# Gauss-Seidel waveform relaxation on two coupled RC nodes

Waveform relaxation solves each node of a circuit over the whole time interval while the waveforms of its neighbours are held fixed, and then repeats the sweep. For two nodes with ground conductances $G_1$, $G_2$ and coupling conductance $G_c$, the worst-case error on an unlimited time interval shrinks per Gauss-Seidel sweep by

$$\rho=\frac{G_c^2}{(G_1+G_c)(G_2+G_c)} .$$

The capacitances do not enter $\rho$. The derivation below also shows that a constant error is the slowest component to decay, and that a finite interval changes the result.

## Premises and conventions

1. Node 1 has a capacitance $C_1>0$ to ground and node 2 has $C_2>0$. There is no capacitance between the nodes.
2. All conductances are constant, with $G_1\ge 0$, $G_2\ge 0$ and $G_c>0$.
3. The source currents $i_1(t)$ and $i_2(t)$ flow into the nodes and are continuous for $t\ge 0$. The initial voltages are given.
4. Each single-node equation is solved exactly in time, so there is no time-step error.
5. The starting waveform for node 2 differs from the exact one by a bounded continuous function of time.

The size of a waveform is its supremum norm, $\|y\|=\sup_{t\ge0}|y(t)|$. A dot denotes a time derivative, and $n$ counts sweeps.

## From the circuit to the error equations

Kirchhoff's current law at the two nodes gives

$$C_1\dot v_1+(G_1+G_c)v_1=G_c v_2+i_1,$$
$$C_2\dot v_2+(G_2+G_c)v_2=G_c v_1+i_2 .$$

A Gauss-Seidel sweep solves node 1 with the old waveform of node 2, and then node 2 with the new waveform of node 1:

$$C_1\dot v_1^{(n+1)}+(G_1+G_c)v_1^{(n+1)}=G_c v_2^{(n)}+i_1,$$
$$C_2\dot v_2^{(n+1)}+(G_2+G_c)v_2^{(n+1)}=G_c v_1^{(n+1)}+i_2 .$$

Both solves use the given initial voltages. Define the errors $x_n=v_1^{(n)}-v_1$ and $y_n=v_2^{(n)}-v_2$. Subtracting the exact equations removes the sources:

$$C_1\dot x_{n+1}+(G_1+G_c)x_{n+1}=G_c\,y_n,\qquad x_{n+1}(0)=0,$$
$$C_2\dot y_{n+1}+(G_2+G_c)y_{n+1}=G_c\,x_{n+1},\qquad y_{n+1}(0)=0 .$$

## One sweep as a convolution

Introduce the time constants seen by each node when its neighbour is held fixed:

$$\tau_1=\frac{C_1}{G_1+G_c},\qquad \tau_2=\frac{C_2}{G_2+G_c}.$$

Multiply the first error equation by $e^{t/\tau_1}/C_1$. Its left side becomes the derivative of $e^{t/\tau_1}x_{n+1}$. Integrating from 0 to $t$ with $x_{n+1}(0)=0$ gives

$$x_{n+1}(t)=\int_0^t h_1(t-u)\,y_n(u)\,du,\qquad h_1(t)=\frac{G_c}{C_1}e^{-t/\tau_1}.$$

The same step for node 2 gives

$$y_{n+1}(t)=\int_0^t h_2(t-u)\,x_{n+1}(u)\,du,\qquad h_2(t)=\frac{G_c}{C_2}e^{-t/\tau_2}.$$

Write these as $x_{n+1}=H_1y_n$ and $y_{n+1}=H_2x_{n+1}$. A full sweep is then $y_{n+1}=Ky_n$ with $K=H_2H_1$. Successive convolutions combine into one, so $K$ is convolution with

$$k(t)=\int_0^t h_2(t-u)h_1(u)\,du .$$

For $\tau_1\ne\tau_2$ the integral of the exponentials is

$$\int_0^t e^{-(t-u)/\tau_2}e^{-u/\tau_1}du=\frac{\tau_1\tau_2}{\tau_1-\tau_2}\left(e^{-t/\tau_1}-e^{-t/\tau_2}\right).$$

The prefactor is $G_c^2\tau_1\tau_2/(C_1C_2)=G_c^2/[(G_1+G_c)(G_2+G_c)]=\rho$. Hence

$$k(t)=\rho\,\frac{e^{-t/\tau_1}-e^{-t/\tau_2}}{\tau_1-\tau_2}.$$

For $\tau_1=\tau_2=\tau$ the integrand does not depend on $u$, and $k(t)=\rho\,t\,e^{-t/\tau}/\tau^2$.

Two properties carry the rest of the proof. First, $k(t)\ge0$, because $h_1$ and $h_2$ are positive. Second, the area under a convolution of non-negative functions is the product of their areas, by Tonelli's theorem. Therefore

$$\int_0^\infty k\,dt=\int_0^\infty h_1\,dt\int_0^\infty h_2\,dt=\frac{G_c}{G_1+G_c}\,\frac{G_c}{G_2+G_c}=\rho .$$

## The convergence factor on an unlimited interval

After $n$ sweeps $y_n=K^ny_0$. The operator $K^n$ is convolution with $k_n$, the $n$-fold convolution of $k$ with itself. By the same two properties, $k_n\ge0$ and its area is $\rho^n$.

**Upper bound.** For every bounded continuous starting error,

$$|y_n(t)|\le\int_0^t k_n(u)\,|y_0(t-u)|\,du\le\|y_0\|\int_0^\infty k_n(u)\,du=\rho^n\|y_0\| .$$

**The bound is sharp.** Take $y_0(t)=1$. Then

$$y_n(t)=\int_0^t k_n(u)\,du\;\longrightarrow\;\rho^n\qquad(t\to\infty).$$

The two statements together give the operator norm $\|K^n\|=\rho^n$ for every $n$. The asymptotic convergence factor, defined as $\lim_{n\to\infty}\|K^n\|^{1/n}$, is therefore

$$\boxed{\;\rho=\frac{G_c^2}{(G_1+G_c)(G_2+G_c)}\;}$$

Node 1 follows at the same rate. From $x_{n+1}=H_1y_n$ and the area of $h_1$,

$$\|x_{n+1}\|\le\frac{G_c}{G_1+G_c}\,\rho^n\|y_0\| .$$

**When the sweeps contract.** Putting $1-\rho$ over a common denominator gives

$$1-\rho=\frac{G_1G_2+G_c(G_1+G_2)}{(G_1+G_c)(G_2+G_c)} .$$

This is positive exactly when at least one of $G_1$, $G_2$ is positive. One conducting path to ground is enough. If both vanish, then $\rho=1$, and a constant starting error is not reduced at late times.

## Why the constant component is the slowest

Start from a sinusoidal error, written as $y_0(t)=e^{i\omega t}$ with real $\omega$. Its real and imaginary parts evolve separately because $K$ is real and linear. After $n$ sweeps

$$y_n(t)=e^{i\omega t}\int_0^t k_n(u)\,e^{-i\omega u}\,du .$$

As $t$ grows, the integral tends to the Fourier integral of $k_n$. By the convolution theorem this is the $n$-th power of

$$\hat k(i\omega)=\int_0^\infty k(u)e^{-i\omega u}du=\frac{G_c^2}{(G_1+G_c+i\omega C_1)(G_2+G_c+i\omega C_2)} .$$

At late times each sweep thus multiplies the amplitude by

$$|\hat k(i\omega)|=\frac{\rho}{\sqrt{(1+\omega^2\tau_1^2)(1+\omega^2\tau_2^2)}} .$$

This equals $\rho$ at $\omega=0$ and is smaller at every other frequency. The capacitances help to damp the oscillating parts of the error, but they give no help with the constant part.

The constant is a late-time component and not an eigenfunction of $K$: the function $K1$ vanishes at $t=0$, whereas a non-zero multiple of 1 does not. The precise statement concerns limits. If $y_0(t)\to y_\infty$ as $t\to\infty$, then

$$\lim_{t\to\infty}y_n(t)=\rho^n y_\infty .$$

To prove it, write $y_n(t)$ as the integral of $k_n(u)\,y_0(t-u)$ over $0\le u\le t$. For each fixed $u$ the integrand tends to $k_n(u)\,y_\infty$, and it is bounded by the integrable function $k_n(u)\|y_0\|$. Dominated convergence then gives the limit.

## What a finite interval changes

On a window $0\le t\le T$ the bound involves the area of $k_n$ up to $T$. Since $h_1\le G_c/C_1$ and $h_2\le G_c/C_2$, the kernel $k_n$ is at most $(G_c^2/C_1C_2)^n$ times the $2n$-fold convolution of the constant 1. That convolution is $t^{2n-1}/(2n-1)!$. Integrating up to $T$ gives

$$\|K^n\|_{[0,T]}\le\frac{X^{2n}}{(2n)!},\qquad X=\frac{G_cT}{\sqrt{C_1C_2}} .$$

The exponential series gives $e^{m}\ge m^m/m!$, so $(2n)!\ge(2n/e)^{2n}$. Hence

$$\left(\|K^n\|_{[0,T]}\right)^{1/n}\le\left(\frac{eX}{2n}\right)^2\longrightarrow0 .$$

The asymptotic factor on any fixed finite window is zero, even when $G_1=G_2=0$. The factor $\rho$ belongs to the unlimited interval. On a finite window $\rho^n$ remains a valid upper bound, because the area of $k_n$ up to $T$ cannot exceed its total area.

## Illustration: writing a one into a DRAM cell

**Model.** Node 1 is the storage node of the cell and node 2 is its bit line. The access transistor is on and is modelled by the constant conductance $G_c$. A write driver pulls the bit line towards the voltage $V_D$ through the conductance $G_2$. Its Norton equivalent is a conductance $G_2$ to ground together with a current source $i_2=G_2V_D$. The storage node has a leakage conductance $G_1$ to ground and no source, so $i_1=0$. Both nodes start at 0 V.

All circuit values are assumed parameters of this model:

| Quantity | Assumed value |
|---|---|
| Cell capacitance $C_1$ | 10 fF |
| Bit-line capacitance $C_2$ | 50 fF |
| Access conductance $G_c$ | 50 µS |
| Driver conductance $G_2$ | 100 µS |
| Cell leakage $G_1$ | 1 fS |
| Driver voltage $V_D$ | 1 V |

The time constants are $\tau_1=$ 0.200 ns and $\tau_2=$ 0.333 ns. The convergence factor is

$$\rho=\frac{G_c^2}{(G_1+G_c)(G_2+G_c)}=0.333.$$

**Starting error.** The iteration starts from the initial bit-line voltage held for all time, $v_2^{(0)}(t)=0$, so $y_0=-v_2$. Three steps give the size of this error.

1. *Final value.* With the time derivatives set to zero, node 1 gives $v_{1,\infty}=G_cv_{2,\infty}/(G_1+G_c)$. Inserting this in the equation of node 2 gives
$$v_{2,\infty}=\frac{G_2(G_1+G_c)}{G_1G_2+G_c(G_1+G_2)}\,V_D .$$
2. *Approach to it.* The matrix of the two rate equations has the negative trace $-1/\tau_1-1/\tau_2$ and the positive determinant $[G_1G_2+G_c(G_1+G_2)]/(C_1C_2)$. Both eigenvalues have negative real parts, so $v_2\to v_{2,\infty}$.
3. *No overshoot.* The slopes $w_1=\dot v_1$ and $w_2=\dot v_2$ obey the source-free equations with $w_1(0)=0$ and $w_2(0)=G_2V_D/C_2$. Solving as before gives $w_2=f+Kw_2$ with $f(t)=w_2(0)e^{-t/\tau_2}>0$. Repeated substitution gives $w_2=f+Kf+\dots+K^{n-1}f+K^nw_2$. The last term tends to zero because $w_2$ is bounded and $\rho<1$. All other terms are non-negative, so $w_2\ge0$ and $v_2$ never falls.

Therefore $\|y_0\|=v_{2,\infty}$. The upper bound and the late-time limit coincide, and the largest bit-line error after $n$ sweeps, taken as a supremum over time, is

$$\|y_n\|=\rho^n v_{2,\infty} .$$

**Number of sweeps.** For a tolerance $\varepsilon=$ 1 mV at all times, the requirement $\rho^nv_{2,\infty}\le\varepsilon$ becomes

$$n\ge\frac{\ln(v_{2,\infty}/\varepsilon)}{\ln(1/\rho)}=6.29.$$

Thus 7 sweeps are needed. They leave a largest error of 0.457 mV, while 6 sweeps leave 1.37 mV.

**Late time against a finite time.** The equations of the first three sweeps form one linear system with constant coefficients, which a matrix exponential solves. Comparing its bit-line voltages with the exact $v_2$ at $t=$ 1 ns gives the last column below. Each iterate lies below the exact voltage, since $y_n=-K^nv_2$, and the table lists magnitudes.

| Sweeps $n$ | Late-time error (mV) | Error at 1 ns (mV) |
|---|---|---|
| 1 | 333 | 174 |
| 2 | 111 | 24.0 |
| 3 | 37.0 | 2.10 |

From the second to the third sweep the late-time error falls by the factor $\rho=$ 0.333, and the error at 1 ns falls by the smaller factor 0.0873. The sweep count for the unlimited interval is therefore set by the final, constant part of the bit-line waveform.

Each error curve rises with time and levels off at its late-time value $\rho^nv_{2,\infty}$, marked by a horizontal line. The plot shows the magnitude of the bit-line error after the first three sweeps, on a logarithmic scale and with the circuit values assumed above. The gaps between the curves are wide at early times and narrow towards the constant ratio $\rho=$ 0.333.

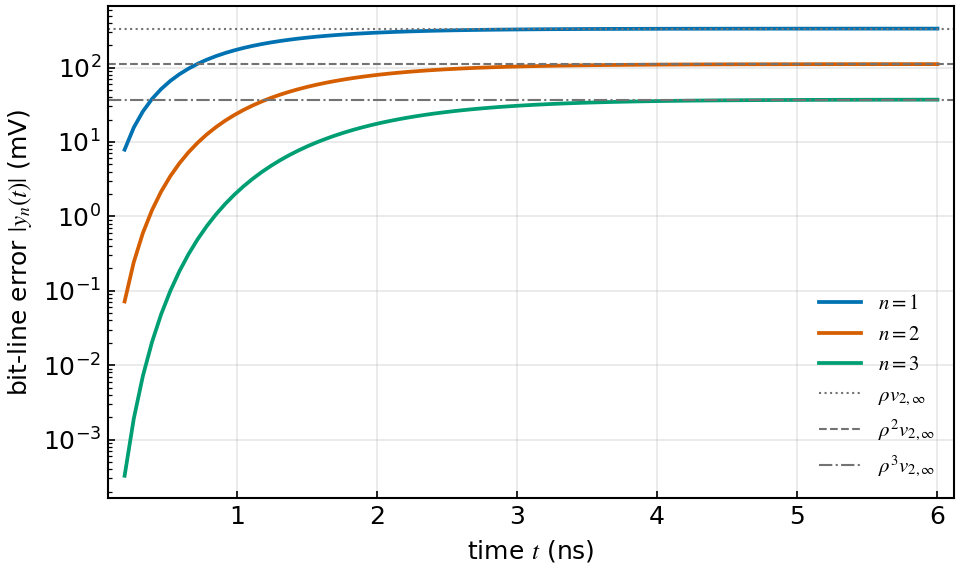

